Pressure control of H₃⁺ in a hydride plasma: a flux ratio mistaken for a density ratio

In a plasma of hydrogen-diluted diborane, the reaction

H₂⁺ + H₂ → H₃⁺ + H

turns a parent ion into a protonated product. The gas pressure sets the rate of this conversion, and with it the way the hydrogen-ion current to a wafer divides between the two ions. Two ratios describe the mixture: the ratio of the densities in the bulk plasma and the ratio of the fluxes to the wall. The attempt in Section 2 takes one for the other, and its answer is wrong. The later sections expose the fault, mend it and give its size.

1. The model

Subscript 2 denotes H₂⁺ and subscript 3 denotes H₃⁺. The results hold under the following premises.

(a) The plasma is steady and is described by volume-averaged ion densities n₂ and n₃. It has volume V and wall area A, the wafer included.

(b) Ionisation makes H₂⁺ at a rate S per unit volume. Each H₂⁺ ion has two fates: loss to the wall at rate w₂, or conversion at rate kn. Here k is the rate coefficient and n is the density of H₂.

(c) H₃⁺ has one source, the conversion, and one sink, the wall, which removes it at rate w₃ per ion. An ion that reaches the wall does not return as an ion.

(d) The gas is ideal, with diborane at mole fraction x and H₂ as the rest. Diborane acts as a diluent, and its reactions with the two ions are set to zero. Ions other than H₂⁺ and H₃⁺ are not counted in any flux, share or dose below.

(e) Each ion enters the sheath at its own Bohm speed uᵢ = √(Tₑ/mᵢ), where mᵢ is its mass and Tₑ is the electron temperature in energy units. Its density at the sheath edge is hnᵢ, with the same factor h for both ions and for the whole wall. The sheath passes the fluxes on unchanged.

(f) Tₑ, h, k and the gas temperature T are parameters that stay fixed when the pressure p is changed.

By premise (e), the flux of either ion to the wall is

Γᵢ = h nᵢ uᵢ.   (1)

The number of ions that leave per unit time is AΓᵢ, and by the definition of the wall-loss rate it also equals Vwᵢnᵢ. Therefore

wᵢ = h uᵢ A/V and Γᵢ = (V/A) wᵢ nᵢ.   (2)

We take the ion masses as two and three times the mass of a hydrogen atom, 1.008 amu. The ratio of the wall-loss rates is then

β = w₃/w₂ = u₃/u₂ = √(m₂/m₃) = √(2/3) = 0.816.   (3)

The hydrogen density and a dimensionless conversion number ρ are

n = (1 − x)p/(k_B T) and ρ = kn/w₂,   (4)

where k_B is Boltzmann's constant.

The setting is p = 1 Pa with x = 1 %. The assumed parameters are T = 400 K, Tₑ = 4 eV, h = 0.3 and k = 2 × 10⁻⁹ cm³/s. The chamber is a cylinder of assumed radius 20 cm and assumed height 20 cm, so that A/V = 2/radius + 2/height = 20 m⁻¹. All numerical results below belong to this model.

These inputs give n = 1.79 × 10¹⁴ cm⁻³ and a conversion rate kn = 3.59 × 10⁵ s⁻¹. The Bohm speeds are u₂ = 1.38 × 10⁴ m/s and u₃ = 1.13 × 10⁴ m/s. The wall-loss rates are w₂ = 8.30 × 10⁴ s⁻¹ and w₃ = 6.78 × 10⁴ s⁻¹, and ρ = 4.32.

We want the flux ratio R = Γ₃/Γ₂ and the H₃⁺ share of the flux, f = R/(1 + R).

2. The wrong attempt

A prime marks each quantity that this attempt gets wrong.

Step 1. Balance the production of H₂⁺ against its two losses:

S = (w₂ + kn)n₂, so n₂ = S/(w₂ + kn).

Step 2. Conversion and wall loss compete for the same ions in the proportion kn to w₂. For each H₂⁺ ion that reaches the wall, ρ ions of H₃⁺ are made.

Step 3. Conclude that the plasma holds ρ ions of H₃⁺ for each ion of H₂⁺:

n₃′/n₂ = kn/w₂ = ρ.   (wrong)

Step 4. Turn densities into fluxes with equation (1). The heavier ion is slower, so

R′ = (n₃′/n₂)(u₃/u₂) = βρ.   (wrong)

The wrong answer is a density ratio of 4.32, a flux ratio of 3.53 and an H₃⁺ share of f′ = βρ/(1 + βρ) = 77.9 %.

This answer is dimensionless, vanishes when k vanishes and rises with pressure. Its two shares, f′ and 1 − f′, add to one by construction. None of those checks exposes the fault.

3. The symptom: ions go missing

Count ions before normalising anything. Each ionisation makes one ion, and conversion changes the kind of an ion without changing the number of ions. In a steady state the wall must therefore collect ions as fast as ionisation makes them:

w₂n₂ + w₃n₃ = S.   (5)

Put the attempt's densities into the left side. Step 1 gives w₂n₂ = S/(1 + ρ), and Step 3 gives w₃n₃′ = βρS/(1 + ρ). Hence

(w₂n₂ + w₃n₃′)/S = (1 + βρ)/(1 + ρ).   (6)

In our setting the wall collects 85.1 % of the ions made. The remainder, a fraction ρ(1 − β)/(1 + ρ) = 14.9 %, disappears from a model that has no other sink.

A limit shows the same defect. Let w₃ tend to zero while S, w₂ and kn stay fixed. H₃⁺ is still made at the same rate but takes ever longer to leave, so its steady density must grow without bound. The attempt leaves that density unchanged and sends the H₃⁺ flux to zero.

The warning sign in the formula is thus the factor β in R′. It makes the steady outflow of H₃⁺ depend on the speed at which the ion leaves, although every H₃⁺ ion that is made has to leave.

4. The faulty line

Steps 1 and 2 are correct, and Step 4 applies equation (1) correctly to a wrong input. The fault is in Step 3.

Step 2 compares two rates of events: conversions per second and H₂⁺ wall arrivals per second. Step 3 reads this as a comparison of two populations. A steady population is its production rate multiplied by its mean residence time. H₃⁺ is produced at the rate knn₂ per unit volume and stays for a mean time 1/w₃. Step 3, rearranged, says

n₃′ = (kn n₂) × (1/w₂).

It gives H₃⁺ the wall-loss time of H₂⁺. Step 4 then removes the same ion at its own, lower rate w₃. The attempt uses two different loss rates for one ion, and the two agree when β = 1.

The density of Step 3 is not even stationary. The rate equation for the product is

dn₃/dt = kn n₂ − w₃n₃.   (7)

At n₃ = ρn₂ its right side equals (1 − β)kn n₂, which is positive. Starting from that value, with n₂ and the rates held fixed, the solution is

n₃(t) = ρn₂ [1/β − (1/β − 1) exp(−w₃t)].

The density climbs from ρn₂ to ρn₂/β with the time constant 1/w₃ = 1.48 × 10⁻⁵ s. The ions missing from the count in Section 3 are those that would be accumulating in the plasma.

5. The mended derivation

Keep Step 1, and give the product ion a balance of its own. Setting equation (7) to zero yields

w₃n₃ = kn n₂.

The bulk density ratio is therefore

n₃/n₂ = kn/w₃ = ρ/β.   (8)

It contains the wall-loss rate of the product. Now form the flux ratio with equation (2):

R = Γ₃/Γ₂ = w₃n₃/(w₂n₂) = kn/w₂ = ρ.   (9)

It contains the wall-loss rate of the parent. The rate w₃ has cancelled, so at fixed kn and w₂ the flux ratio is independent of the Bohm speed of H₃⁺. A slower product ion builds up a proportionally higher density and delivers the same flux. The ionisation rate S has cancelled as well.

The count of ions now closes. The two wall losses are w₂n₂ = S/(1 + ρ) and w₃n₃ = ρS/(1 + ρ), and their sum is S, as equation (5) demands.

A second route reaches equation (9) without using densities. Follow one newly made H₂⁺ ion. It survives to time t with probability exp[−(w₂ + kn)t]. Multiply this by kn and integrate over t from zero to infinity: the probability of conversion is kn/(w₂ + kn). The same integral with w₂ in front gives the probability of reaching the wall unconverted, w₂/(w₂ + kn). By premise (c), each converted ion later reaches the wall as H₃⁺. The arrivals are thus in the ratio kn/w₂, and

f = kn/(w₂ + kn) = ρ/(1 + ρ).   (10)

Dropping the speed factor from Step 4 would also give the correct flux ratio, but it would leave the density ratio wrong and contradict equation (1). The repair belongs in Step 3.

6. The size of the error at 1 Pa

The attempt makes both ratios too small by the factor β. Their relative error is 1 − β in magnitude. Under premise (e) it is fixed by the ion masses, whatever the pressure and the assumed parameter values.

The errors in the shares depend on ρ as well:

f′/f − 1 = −(1 − β)/(1 + βρ),

(1 − f′)/(1 − f) − 1 = ρ(1 − β)/(1 + βρ).   (11)

In the table, each error is relative to the correct value.

Quantity | Wrong | Correct | Error
Density ratio n₃/n₂ | 4.32 | 5.29 | 18.4 % low
Flux ratio Γ₃/Γ₂ | 3.53 | 4.32 | 18.4 % low
H₃⁺ share of flux | 77.9 % | 81.2 % | 4.05 % low
H₂⁺ share of flux | 22.1 % | 18.8 % | 17.5 % high

By equation (11), the relative error in the H₂⁺ share is ρ times as large as that in the H₃⁺ share. At this pressure the minority ion carries the larger one.

Hydrogen dose. Let the two ions together deliver an ion dose Φ = 10¹⁶ cm⁻² through a constant sheath voltage U = 3 kV. Take each ion to arrive with energy eU, where e is the elementary charge, and to share that energy equally among its atoms. H₂⁺ then brings two atoms at eU/2 = 1.50 keV each, and H₃⁺ brings three atoms at eU/3 = 1 keV each. The incident atom doses are 2(1 − f)Φ at the higher energy and 3fΦ at the lower, for a total of (2 + f)Φ.

The correct total is 2.81 × 10¹⁶ cm⁻². The attempt gives 2.78 × 10¹⁶ cm⁻², which is 1.17 % low. The correct dose at the higher energy is 3.76 × 10¹⁵ cm⁻². The attempt gives 4.42 × 10¹⁵ cm⁻², which is 17.5 % high. A check on total hydrogen thus shows less than a tenth of the relative error present in the higher-energy component.

Pressure setting. Under premise (f), equation (4) makes ρ proportional to pressure:

ρ = p/p₀, with p₀ = w₂k_B T/[(1 − x)k] = 0.232 Pa.   (12)

At p₀ the two fluxes are equal. The two densities are equal at the lower pressure βp₀ = 0.189 Pa. Solving equation (10) for the pressure that gives a chosen H₃⁺ share f yields

p = p₀ f/(1 − f).   (13)

The attempt would instead prescribe p′ = p₀f/[β(1 − f)], which is 22.5 % too high for any target share.

Take a target share of 80 %. Equation (13) calls for 0.926 Pa, while the attempt calls for 1.13 Pa, where the model in fact delivers 83.0 %. Starting from 1 Pa, the attempt tells the engineer to raise the pressure, whereas the target is reached by lowering it.

The plot below shows the correct share f and the attempt's share f′ against pressure, with x, T, Tₑ, h, k and the chamber held at their values in Section 1. The attempt's curve is the correct one stretched along the pressure axis by the factor 1/β, so it lies too low at every pressure. Both curves are shallow near the target of 80 %, and the small error in the share there moves the crossing from 0.926 Pa to 1.13 Pa.

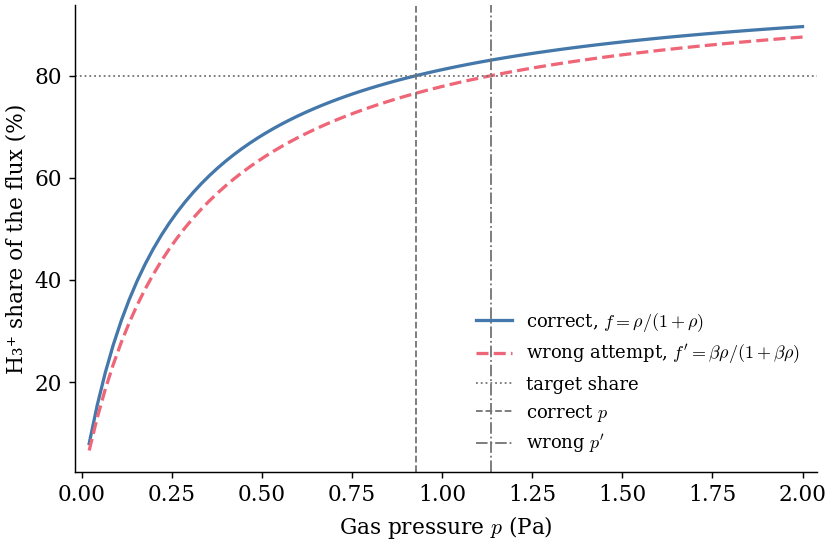

